# Predicting how mask linewidth error shrinks a focus-exposure window

One dose and one focus setting must serve every line on a mask, including lines drawn slightly too wide or too narrow. This guide derives the cost in dose latitude and depth of focus, then changes one condition at a time. At each **Stop**, write down a direction and a rough size before reading on.

## The model

The system is a model of 40 nm lines printed by ArF immersion exposure. The printed linewidth is

$$
\mathrm{CD}=\mathrm{CD}_0-A\,u-B\,z^2+M\delta ,\qquad u=\ln\frac{E}{E_0}.
$$

- $E$ is the dose, and $z$ is the distance from best focus. With $A>0$ and $B>0$, the line narrows with dose and with defocus.
- $\delta$ is the mask linewidth error at wafer scale, meaning the error on the mask divided by the reduction factor of the projection lens.
- $M>0$ is the mask error enhancement factor (MEEF), the change of printed linewidth per unit of $\delta$. It is taken as constant over the window.
- The errors on the mask fill the range $-m\le\delta\le m$.
- Every line must satisfy $|\mathrm{CD}-\mathrm{CD}_0|\le D$.

The starting values are $M=$ 3, $D=$ 4 nm and $m=$ 0.5 nm. The response coefficients are assumed: $A=$ 50 nm and $B=$ 0.001 $\mathrm{nm^{-1}}$. All latitudes and depths below are therefore the model's.

A usable window is a rectangle: every dose in it must work with every focus in it. Its focus side is one unbroken interval of total length $F$. Its dose side is measured as $L=\ln(E_{\max}/E_{\min})$.

## Stop 1: how much tolerance is left?

**Predict.** The mask errors reach $\pm m$. How much of $D$ remains for dose and focus?

**Answer.** Put $x=Au+Bz^2$. The linewidth error is $M\delta-x$. Its largest magnitude over the mask occurs at one end of the range of $\delta$ and equals $|x|+Mm$. All lines pass exactly when

$$
|x|\le T,\qquad T=D-Mm .
$$

The mask spends $Mm=$ 1.50 nm and leaves $T=$ 2.50 nm. A window with nonzero latitude requires $Mm<D$, which is assumed from here on.

## Stop 2: how do latitude and depth follow from $T$?

**Predict.** Dose enters $x$ linearly and defocus enters it quadratically. Which of the two suffers the larger fractional loss when $T$ shrinks?

**Answer.** Over the rectangle, $x$ may span at most $2T$. The dose side contributes a span $AL$. The focus side contributes $B$ times the span of $z^2$.

That span is smallest when the focus interval is centred on $z=0$, where it equals $F^2/4$. An off-centre interval containing $z=0$ has one end farther away than $F/2$. An interval that excludes $z=0$, or ends there, has a span of at least $F^2$. Hence the largest latitude at depth $F$ is

$$
L(F)=\frac{2T-BF^2/4}{A}.
$$

Setting $F=0$ gives the maximum latitude, and setting $L=0$ gives the maximum depth:

$$
L_{\max}=\frac{2T}{A},\qquad F_{\max}=\sqrt{\frac{8T}{B}} .
$$

For a perfect mask, $T=D$. Relative to that case,

$$
\boxed{\;L_{\max}\propto r,\qquad F_{\max}\propto\sqrt r,\qquad r=\frac TD=1-\frac{Mm}{D}\;}
$$

Since $r<\sqrt r$ for $0<r<1$, latitude suffers the larger fractional loss.

Here $r=$ 0.625. The maximum latitude falls from 0.160 to 0.100, and the maximum depth falls from 179 nm to 141 nm. The two maxima belong to different doses: the zero-depth window is centred on $u=0$, while the greatest depth is reached at $u=-T/A$.

Each change below starts again from these values.

## Change 1: a better mask

The error range is halved, from $m=$ 0.5 nm to 0.25 nm.

**Predict.** Do latitude and depth rise or fall? Does the latitude double?

**Reasoning.** Both rise, because less tolerance is spent on the mask. Halving $m$ halves the loss $Mm$, but the latitude follows what remains, $D-Mm$. The gain must therefore be compared with $T$.

**Calculation.** The remaining tolerance grows from 2.50 nm to 3.25 nm. The latitude is multiplied by 1.30, which is less than two. The depth is multiplied by the square root, 1.14.

## Change 2: a larger MEEF

The MEEF rises from 3 to 4, with the same mask and the same $A$ and $B$.

**Predict.** The mask itself has not changed. Does the window change?

**Reasoning.** It shrinks. The result contains $M$ and $m$ as a product, so raising $M$ acts like enlarging every mask error by the same factor.

**Calculation.** The mask now spends 2 nm, leaving $T=$ 2 nm. The latitude is multiplied by 0.800 and the depth by 0.894.

## Change 3: a tighter specification

The tolerance $D$ is cut from 4 nm to 3 nm. The mask is not improved.

**Predict.** The tolerance is multiplied by 0.750. Is the latitude multiplied by the same factor, a larger one or a smaller one?

**Reasoning.** The factor is smaller. The mask still takes its full share $Mm$, so the entire cut comes out of $T$. For a change $\Delta D$,

$$
\frac{\Delta L_{\max}}{L_{\max}}=\frac{\Delta D}{T}=\frac1r\,\frac{\Delta D}{D}.
$$

Mask error amplifies the relative cut by $1/r=$ 1.60.

**Calculation.** Now $T=$ 1.50 nm. The latitude is multiplied by 0.600 and the depth by 0.775.

## Change 4: different dose and focus responses

First, $A$ is raised to an assumed 60 nm. Then, separately, $A$ is restored and $B$ is raised to an assumed 0.002 $\mathrm{nm^{-1}}$. The MEEF is held fixed in both cases.

**Predict.** Which of $L_{\max}$, $F_{\max}$ and $r$ changes in each case?

**Reasoning.** Neither coefficient appears in $r$, so the fraction lost to the mask stays the same. A larger $A$ makes a given dose error cost more linewidth and reduces $L_{\max}$ alone. A larger $B$ does the same for defocus and reduces $F_{\max}$ alone.

**Calculation.** The larger $A$ multiplies $L_{\max}$ by 0.833. The larger $B$ multiplies $F_{\max}$ by 0.707.

## Change 5: a common offset or a wider range?

Consider two masks. On the first, every line is wider by the same $d=$ 0.5 nm at wafer scale, in addition to the original range. On the second, there is no common offset, but $m$ itself grows by 0.5 nm.

**Predict.** Do the two masks lose the same amount of window?

**Reasoning.** A common offset can be cancelled by dose, because it moves all lines together. A range cannot, because a dose that corrects the wide lines makes the narrow ones worse. With the offset, the condition becomes

$$
|Au+Bz^2-Md|\le T .
$$

This is the original window moved by $\Delta u=Md/A$. Its latitude and depth are unchanged.

**Calculation.** For the first mask, $\Delta u=$ 0.0300, so every dose in the window is multiplied by 1.030. The sign is positive: wider mask lines need more dose.

For the second mask, $m=$ 1 nm and $r=$ 0.250. The maximum latitude drops to 0.0400, and the maximum depth drops to 89.4 nm. That depth is 0.500 of the perfect-mask value.

## Change 6: a required depth of focus

The original mask returns, but the window must now cover a total focus range of $F=$ 80 nm.

**Predict.** Mask error multiplied the maximum latitude by $r=$ 0.625. At the required depth, is the surviving fraction the same?

**Reasoning.** It is smaller. From $L(F)$, the mask removes the same amount, $2Mm/A$, at every depth where a window remains. Defocus has already used part of the latitude, so the same subtraction acts on a smaller starting value.

**Calculation.** The mask removes 0.0600 from the logarithmic latitude. At the required depth, the latitude falls from 0.128 for a perfect mask to 0.0680. The surviving fraction is 0.531, below $r$.

The two curves stay the same vertical distance apart until the starting mask's window closes at $F=$ 141 nm, so the surviving fraction falls steadily as more depth is required. They show the largest latitude $L(F)$ for a perfect mask and for $m=$ 0.5 nm, with $M=$ 3, $D=$ 4 nm, $A=$ 50 nm and $B=$ 0.001 $\mathrm{nm^{-1}}$ held fixed; zero latitude means that no window remains. The vertical line marks the required $F=$ 80 nm.

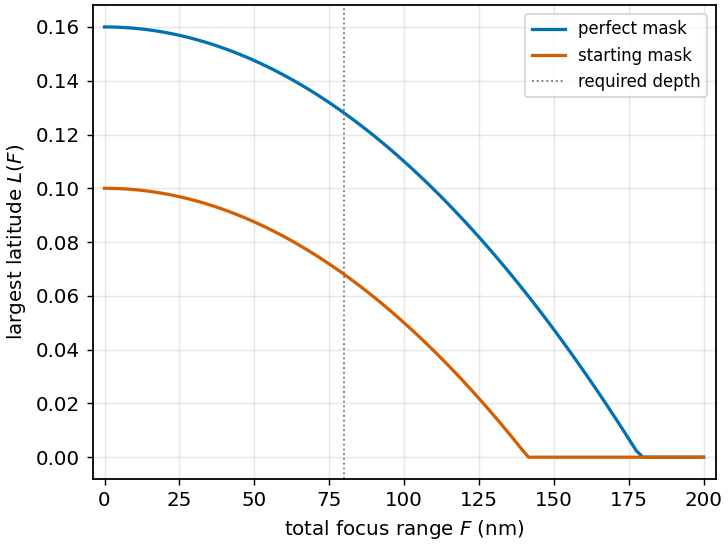

## Check your predictions

| Condition | $T$ (nm) | $L_{\max}$ | $F_{\max}$ (nm) |
|---|---:|---:|---:|
| Perfect mask | 4 | 0.160 | 179 |
| Starting mask | 2.50 | 0.100 | 141 |
| Error range halved | 3.25 | 0.130 | 161 |
| Larger MEEF | 2 | 0.0800 | 126 |
| Tighter specification | 1.50 | 0.0600 | 110 |
| Larger $A$ | 2.50 | 0.0833 | 141 |
| Larger $B$ | 2.50 | 0.100 | 100 |
| Common offset, dose corrected | 2.50 | 0.100 | 141 |
| Wider error range | 1 | 0.0400 | 89.4 |

The changes in this table can be sorted by three questions. Does the change alter the remaining tolerance $D-Mm$? Does it alter the linewidth cost of dose or defocus? Or does it move all lines together, so that a new dose restores the window?